\paragraph{What is assumed about the ladder of basis sets.}
Let $E_X$ be the correlation energy, that is, the total energy minus the Hartree--Fock energy, computed with one method at one geometry in the basis of cardinal number $X=2,3,\dots$, and let $E_\infty$ be its limit for $X\to\infty$. The premise is that the step from $X-1$ to $X$ lowers the energy by
\begin{equation}\label{eq:step}
E_{X-1}-E_X=\frac{s}{z^{4}}+\frac{t}{z^{6}}+O(z^{-8}),\qquad z=X-\frac78 ,
\end{equation}
with energies $s>0$ and $t$ that do not depend on $X$. Singlet electron pairs are taken to contribute to both $s$ and $t$, triplet pairs to $t$ but not to $s$. The word \emph{uniform} means that both kinds of pair are described with the same $z$ and are added before the extrapolation. The two powers and the offset belong to the premise.

\paragraph{Why the sum of the steps has the powers three and five.}
Put $y=X-3/8$, so that the step in \eqref{eq:step} runs from $y=z-1/2$ to $y=z+1/2$. Try the function $T(y)=A_3y^{-3}+A_5y^{-5}$ for the energy still missing at $y$. In its Taylor expansion about the midpoint $z$ the even derivatives cancel from the difference, which leaves
\begin{equation}\label{eq:taylor}
\begin{aligned}
T(z-\tfrac12)-T(z+\tfrac12)&=-T'(z)-\tfrac1{24}T'''(z)+O(z^{-8})\\
&=\frac{3A_3}{z^4}+\frac{5A_5+\tfrac52A_3}{z^6}+O(z^{-8}).
\end{aligned}
\end{equation}
This agrees with \eqref{eq:step} if
\begin{equation}\label{eq:match}
A_3=\frac s3,\qquad A_5=\frac t5-\frac s6 .
\end{equation}
Now add all the steps above $X$. The energies telescope to $E_X-E_\infty$, the differences of $T$ telescope to $T(y)$, and the remainders add up to $O(y^{-7})$. Dropping that sum defines the model used from here on, the uniform singlet--triplet form
\begin{equation}\label{eq:form}
E_X=E_\infty+\frac{A_3}{y^{3}}+\frac{A_5}{y^{5}},\qquad y=X-\frac38 .
\end{equation}
By \eqref{eq:match}, $A_3$ is positive and $A_5$ can have either sign. The coefficient $A_5$ need not vanish for a system without triplet pairs, such as ground-state H$_2$, because it contains $-s/6$ and the singlet part of $t$.

\paragraph{Where the fourth power has gone.}
The binomial expansion of \eqref{eq:form} in $1/X$ gives
\begin{equation}\label{eq:offset}
E_X-E_\infty=\frac{A_3}{X^3}+\frac98\,\frac{A_3}{X^4}
+\frac{A_5+\tfrac{27}{32}A_3}{X^5}+O(X^{-6}).
\end{equation}
A term in $X^{-4}$ is therefore present. Choosing the offset $-3/8$ is the same as assuming that its coefficient is $9/8$ times that of $X^{-3}$.

\paragraph{The pure cubic is a change of variable.}
Define the pure number $r=A_5/A_3$ and take the leading term out of \eqref{eq:form} as a factor:
\begin{equation}\label{eq:factor}
E_X-E_\infty=\frac{A_3}{y^3}\left(1+\frac{r}{y^2}\right).
\end{equation}
Suppose that $y^2+r>0$, which says that $E_X$ lies above its limit. The bracket then has a positive cube root, which can be absorbed into $y$:
\begin{equation}\label{eq:x}
E_X=E_\infty+\frac{A_3}{x^3},\qquad
x=y\left(1+\frac{A_5}{A_3}\,\frac1{y^2}\right)^{-1/3}.
\end{equation}
The values of $x$ at $X=2,3,\dots$ are the \emph{hierarchical numbers}. No expansion was made, so \eqref{eq:x} and \eqref{eq:form} give the same energies, and the two coefficients enter $x$ through their ratio $r$ alone. Differentiating $x^{-3}=y^{-3}+ry^{-5}$ gives
\begin{equation}\label{eq:slope}
\frac{dx}{dy}=\left(\frac xy\right)^4\left(1+\frac{5r}{3y^2}\right).
\end{equation}
The hierarchical numbers thus increase with $X$ wherever $y^2>-5r/3$.

\paragraph{The short form of $x$ and its error.}
Let $v=r/y^2>-1$. The function $(1+v)^{-1/3}$ has the first derivative $-\frac13(1+v)^{-4/3}$ and the second derivative $\frac49(1+v)^{-7/3}$. Taylor's theorem with the Lagrange remainder, multiplied by $y$, gives
\begin{equation}\label{eq:lagrange}
x=y-\frac{r}{3y}+\frac{2r^2}{9y^3}\,(1+\theta v)^{-7/3}
\end{equation}
for some $\theta$ between $0$ and $1$. The last term is not negative, and its last factor lies between its values at $\theta=0$ and $\theta=1$. Hence
\begin{equation}\label{eq:short}
\begin{gathered}
x\approx\tilde x=y-\frac{A_5}{3A_3\,y},\\
0\le x-\tilde x\le\frac{2r^2}{9y^3}\max\left\{1,\,(1+v)^{-7/3}\right\}.
\end{gathered}
\end{equation}
By \eqref{eq:x}, a negative $A_5$ puts $x$ above $y$ and a positive $A_5$ puts it below. By \eqref{eq:short}, the difference $x-y$ tends to zero for large $X$, so that $x-X$ tends to $-3/8$.

\paragraph{Two points see a single ratio.}
Take a lower cardinal number $\ell$ and an upper one $u$, and assume that the gain $\Delta=E_\ell-E_u$ is positive. Write $\hat E$ for the limit estimated from these two energies, to keep it apart from the true limit $E_\infty$. Given hierarchical numbers $x_u>x_\ell>0$, the fit requires $E_\ell-\hat E=A_3x_\ell^{-3}$ and $E_u-\hat E=A_3x_u^{-3}$. Dividing one condition by the other removes $A_3$:
\begin{equation}\label{eq:divide}
\frac{E_\ell-\hat E}{E_u-\hat E}=\rho^3,\qquad \rho=\frac{x_u}{x_\ell}.
\end{equation}
Subtracting $1$ from both sides gives $\Delta/(E_u-\hat E)=\rho^3-1$, and therefore
\begin{equation}\label{eq:two}
\hat E=E_u-\frac{\Delta}{\rho^3-1}=\frac{\rho^3E_u-E_\ell}{\rho^3-1}.
\end{equation}
The hierarchical numbers enter only through $\rho$. If all of them are multiplied by a positive factor $\lambda$, the fitted $A_3$ is multiplied by $\lambda^3$ and $\hat E$ is unchanged. A table of $m$ hierarchical numbers therefore supplies $m-1$ independent quantities to two-point extrapolations, and two tables that differ by a common factor give the same limits.

\paragraph{How the ratio depends on $r$.}
Equation \eqref{eq:x} can be written $x^3=y^5/(y^2+r)$, so that
\begin{equation}\label{eq:rho}
\rho^3=\left(\frac{y_u}{y_\ell}\right)^5\frac{y_\ell^2+r}{y_u^2+r},\qquad
\frac{d\ln\rho^3}{dr}=\frac1{y_\ell^2+r}-\frac1{y_u^2+r}>0 .
\end{equation}
As long as $\rho>1$, a smaller $r$ means a smaller denominator in \eqref{eq:two} and, for the same two energies, a lower $\hat E$.

\paragraph{What two energies leave open.}
If $r$ is not given, \eqref{eq:form} has three unknowns, and two energies supply two conditions. Their difference is
\begin{equation}\label{eq:diff}
\Delta=pA_3+qA_5,\qquad p=y_\ell^{-3}-y_u^{-3},\qquad q=y_\ell^{-5}-y_u^{-5},
\end{equation}
where $p$ and $q$ are positive. Multiplying out shows that $qy_\ell^2-p=(y_u^2-y_\ell^2)/y_u^5$, which is positive, and so
\begin{equation}\label{eq:ineq}
\frac pq<y_\ell^2<y_u^2 .
\end{equation}
Insert $A_5=(\Delta-pA_3)/q$ into $\hat E=E_u-A_3y_u^{-3}-A_5y_u^{-5}$ and collect the terms in $A_3$:
\begin{equation}\label{eq:line}
\hat E=E_u-\frac{\Delta}{q\,y_u^5}-KA_3,\qquad K=\frac{y_u^2-p/q}{y_u^5}.
\end{equation}
By \eqref{eq:ineq}, $K>0$. Every value of $A_3$ thus fits the two energies, and different values give different limits. One further relation is needed to fix $\hat E$.

\paragraph{The closure gives one equation for $A_3$.}
The further premise is that the two coefficients are tied together by
\begin{equation}\label{eq:closure}
A_5=g(A_3)=A_5^{(0)}+c\,A_3^{5/4},\qquad A_3>0,
\end{equation}
with constants $A_5^{(0)}$ and $c$ that are the same for every system treated. The first is an energy and is abbreviated $B=A_5^{(0)}$; the second has the dimension of energy to the power $-1/4$. We assume $B\ge0$ and $\Delta>qB$. Inserting \eqref{eq:closure} into \eqref{eq:diff} gives
\begin{equation}\label{eq:G}
G(A_3)\equiv pA_3+qc\,A_3^{5/4}=\Delta-qB .
\end{equation}
This single equation, nonlinear for $c\ne0$, determines $A_3$ from $\Delta$, and \eqref{eq:line} then gives $\hat E$.

\paragraph{How many roots there are.}
For $c\ge0$ the function $G$ rises strictly from zero to infinity, so \eqref{eq:G} has one positive root. For $c<0$ introduce the energy $\varepsilon$ by $c=-\varepsilon^{-1/4}$. The derivative $G'=p-\frac54q\,(A_3/\varepsilon)^{1/4}$ then passes from positive to negative values at
\begin{equation}\label{eq:Astar}
A_*=\varepsilon\left(\frac{4p}{5q}\right)^4 .
\end{equation}
Put $A_3=A_*w^4$ with $w>0$. Then $q(A_3/\varepsilon)^{1/4}=\frac45pw$, so that $G=pA_*w^4(1-\frac45w)$, and \eqref{eq:G} becomes the quintic
\begin{equation}\label{eq:quintic}
5w^4-4w^5=D,\qquad D=\frac{5(\Delta-qB)}{pA_*}>0 .
\end{equation}
The left side has the derivative $20w^3(1-w)$. It rises from $0$ at $w=0$ to $1$ at $w=1$, falls back to $0$ at $w=5/4$, and is negative beyond. There are consequently two positive roots for $D<1$, a double root for $D=1$, and no positive root for $D>1$.

\paragraph{Which root is meant.}
Let $c$ tend to zero from below at fixed $\Delta$, so that $A_*\to\infty$ and $D\to0$. The lower root tends to $w=0$, and
\begin{equation}\label{eq:branch}
A_3=\frac{\Delta-qB}{p\,(1-\tfrac45w)}\;\longrightarrow\;\frac{\Delta-qB}{p},
\end{equation}
which is the solution of \eqref{eq:G} for $c=0$. The upper root tends to $w=5/4$, so that its $A_3=A_*w^4$ diverges and its $\hat E$ goes to $-\infty$ by \eqref{eq:line}. We adopt the lower root, $0<w\le1$, as the one that is continuous in $c$.

\paragraph{The closure has hierarchical numbers of its own.}
Once $A_3$ is known, \eqref{eq:closure} gives
\begin{equation}\label{eq:rclosure}
r=\frac{B}{A_3}+c\,A_3^{1/4}.
\end{equation}
Equation \eqref{eq:diff} reads $\Delta=A_3(p+qr)$, and since $\Delta$ and $A_3$ are positive, $r>-p/q$. With \eqref{eq:ineq} this gives $y_\ell^2+r>0$, so both hierarchical numbers exist. They are also in the right order, because $x_\ell^{-3}-x_u^{-3}=p+qr>0$. The result of the closure can therefore be written in the form \eqref{eq:two}, but with a ratio $\rho$ that depends on $\Delta$ through $A_3$.

\paragraph{What the test with $n$ molecules demands.}
Take $n$ H$_2$ molecules with the same bond length and the same basis, so far apart that interactions and overlaps between them are set to zero. Each keeps two electrons, and the method is full configuration interaction. The Hamiltonian in the finite basis is then a sum of $n$ commuting copies of the molecular one, and its lowest eigenvalue is $n$ times the molecular eigenvalue. The Hartree--Fock reference is the antisymmetrised product of the molecular determinants, and its energy is additive too. With a superscript for the number of molecules,
\begin{equation}\label{eq:additive}
E_X^{(n)}=nE_X^{(1)},\qquad E_\infty^{(n)}=nE_\infty^{(1)},\qquad
\Delta^{(n)}=n\delta ,
\end{equation}
where $\delta$ is the gain for one molecule and the second relation is the limit of the first. An extrapolation is called \emph{extensive} if it keeps this property, $\hat E^{(n)}=n\hat E^{(1)}$ for every $n$.

If one molecule obeys \eqref{eq:form}, then by \eqref{eq:additive} the assembly obeys it with both coefficients multiplied by $n$. Its true $r$ and its true hierarchical numbers are those of one molecule. With a fixed $\rho$, formula \eqref{eq:two} is linear in the two energies, so it is extensive whether or not that $\rho$ is the correct one.

\paragraph{Why the closure fails the test.}
Let $A_3^{(n)}$ be the root of \eqref{eq:G} for the assembly, and define the values per molecule $a_n=A_3^{(n)}/n$ and $e_n=\hat E^{(n)}/n$. After division by $n$, the first two terms of \eqref{eq:line} do not depend on $n$. Hence
\begin{equation}\label{eq:drift}
e_n-e_1=-K\,(a_n-a_1).
\end{equation}
Since $K>0$, the equality $e_n=e_1$ requires $a_n=a_1$. In that case \eqref{eq:diff} reads $n\delta=pna_1+q\,g(na_1)$ for the assembly and $\delta=pa_1+q\,g(a_1)$ for one molecule. Subtracting $n$ times the second equation from the first leaves the condition
\begin{equation}\label{eq:homog}
g(na_1)=n\,g(a_1).
\end{equation}
The proportional closure $g(A_3)=rA_3$ satisfies it, and is the case of fixed hierarchical numbers. For the closure \eqref{eq:closure}, however,
\begin{equation}\label{eq:defect}
\begin{gathered}
g(na_1)-n\,g(a_1)=(n-1)\left[c\,a_1^{5/4}\varphi(n)-B\right],\\
\varphi(n)=\frac{n^{5/4}-n}{n-1}.
\end{gathered}
\end{equation}
Here $\varphi(n)$ is the slope of the chord of the strictly convex function $n^{5/4}-n$ between $1$ and $n$, so it is strictly increasing, and it is positive for $n>1$. Unless $B$ and $c$ are both zero, the square bracket can vanish for at most one value of $n>1$. The closure is therefore not extensive, and either of its two terms is enough to make it fail.

The same algebra shows what would restore extensivity. Replacing $B$ by $nB$ and $c$ by $cn^{-1/4}$ turns $g(na_1)$ into $n\,g(a_1)$. This amounts to extrapolating one molecule and multiplying by $n$, and it gives up the premise that the constants are the same for every system.

\paragraph{In which direction the result drifts, and how far.}
Division of \eqref{eq:G} for the assembly by $n$ gives
\begin{equation}\label{eq:per}
p\,a_n+q\left(\frac Bn+c\,n^{1/4}a_n^{5/4}\right)=\delta .
\end{equation}
Treat $n$ as a continuous variable and differentiate. The terms containing $da_n/dn$ combine to the factor $p+\frac54qc\,(na_n)^{1/4}=G'(na_n)$, so that
\begin{equation}\label{eq:dadn}
\frac{da_n}{dn}=\frac{q}{G'(na_n)}
\left(\frac{B}{n^2}-\frac c4\,n^{-3/4}a_n^{5/4}\right).
\end{equation}
For $c<0$ the bracket is positive, and $G'$ is positive for $w<1$. Thus $a_n$ rises strictly with $n$, and by \eqref{eq:drift} $e_n$ falls strictly: the extrapolation assigns a binding energy to molecules that do not interact. The drift ends where $D$ in \eqref{eq:quintic}, evaluated with $\Delta=n\delta$, reaches $1$. At that point $A_3^{(n)}=A_*$, and
\begin{equation}\label{eq:nmax}
n_{\max}=\frac{pA_*/5+qB}{\delta},\qquad
e_{n_{\max}}-e_1=-K\left(\frac{A_*}{n_{\max}}-a_1\right).
\end{equation}
For $n>n_{\max}$ the closure has no solution with positive $A_3$.

For $c>0$ there is a root for every $n$. No term on the left of \eqref{eq:per} is then negative, so the last one cannot exceed $\delta$, which gives $a_n\le(\delta/qc)^{4/5}n^{-1/5}$. Hence $a_n\to0$, and by \eqref{eq:line} $e_n$ tends to $E_u^{(1)}-\delta/(qy_u^5)$. This is the two-point result of a pure $y^{-5}$ law, whatever the true cubic coefficient of the molecule may be.

\paragraph{The test in numbers.}
Define a model H$_2$ molecule that obeys both \eqref{eq:form} and \eqref{eq:closure}, with the assumed parameters $E_\infty=-1.1$~eV, $A_3=0.7$~eV, $B=0.1$~eV and a negative $c$ given by the assumed value $\varepsilon=15$~eV. All the results that follow belong to this model. The closure gives $A_5=-0.2253$~eV and $r=-0.3219$. Take $\ell=3$ and $u=4$, for which $p=0.03429$, $q=0.006426$ and $K=0.01247$. The two energies of one molecule are $E_\ell=-1.06311$~eV and $E_u=-1.08566$~eV. The gain is $\delta=22.56$~meV, which exceeds $qB=0.64$~meV, and the upper basis still misses $14.34$~meV.

The hierarchical numbers \eqref{eq:x} are $x_\ell=2.6672$ and $x_u=3.6551$, with the ratio $\rho=1.3704$. The short form gives $2.6659$ and $3.6546$. Its errors, $0.00132$ and $0.00049$, lie below the bounds $0.00142$ and $0.00051$ from \eqref{eq:short}. In \eqref{eq:two}, the full hierarchical numbers return $E_\infty$. The short form gives a limit too high by $0.025$~meV, and the choice $x=y$ one too high by $0.526$~meV.

For the closure, $A_*=4984$~eV, and one molecule has $D=0.000641$. The lower root of \eqref{eq:quintic} returns the assumed $A_3$ and $e_1=E_\infty$, so that $e_n-e_1$ is the whole extrapolation error per molecule. Solving \eqref{eq:quintic} with $\Delta=n\delta$, and using \eqref{eq:rclosure}, \eqref{eq:rho} and \eqref{eq:drift}, gives the following values.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$n$ & $a_n$ (eV) & $r$ & $\rho$ & $e_n-e_1$ (meV)\\
\hline
$1$ & $0.7000$ & $-0.322$ & $1.3704$ & $0$\\
$2$ & $0.7240$ & $-0.488$ & $1.3646$ & $-0.30$\\
$10$ & $0.7800$ & $-0.836$ & $1.3520$ & $-1.00$\\
$100$ & $0.9341$ & $-1.579$ & $1.3214$ & $-2.92$\\
$1000$ & $1.6878$ & $-3.257$ & $1.2268$ & $-12.31$\\
\hline
\end{tabular}
\end{center}

The fitted $r$ and $\rho$ fall with $n$, although the true values are those of the first row for every $n$. Two separated molecules acquire a spurious binding energy of $0.60$~meV. By \eqref{eq:nmax} the root is lost beyond $n_{\max}=1515.4$, where the error per molecule has reached $-32.3$~meV, in magnitude more than twice the energy that the upper basis misses. With $\rho$ held at its one-molecule value, \eqref{eq:two} gives $-1.1000$~eV per molecule, the limit of the model, for every $n$.

The drift \eqref{eq:drift} is plotted as the extrapolated energy per molecule $e_n$ against $n$, up to the loss of the root near $n_{\max}=1515.4$, for the same model molecule with $\ell=3$ and $u=4$. An extensive extrapolation would stay on the line $E_\infty$, as the one with fixed $\rho$ does. The closure starts on that line and falls, slowly at first and steeply near $n_{\max}$, where it lies further below the limit than the unextrapolated $E_u$ lies above it.

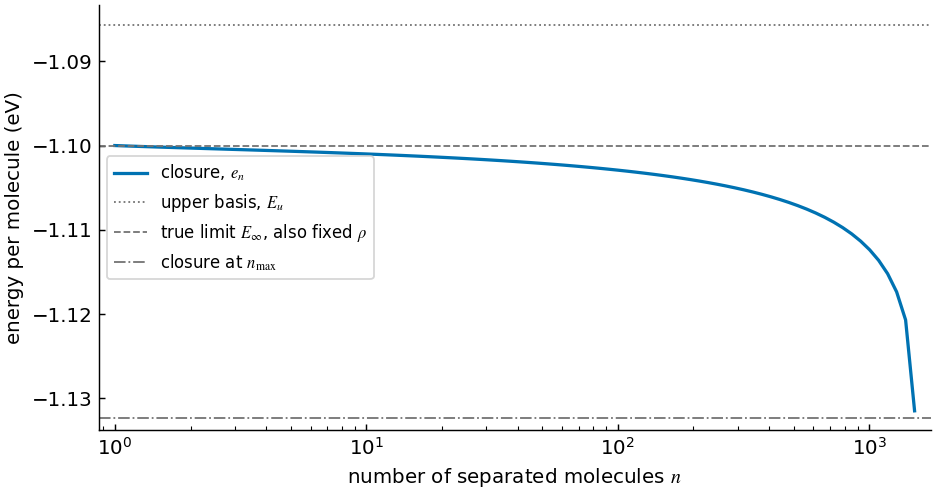

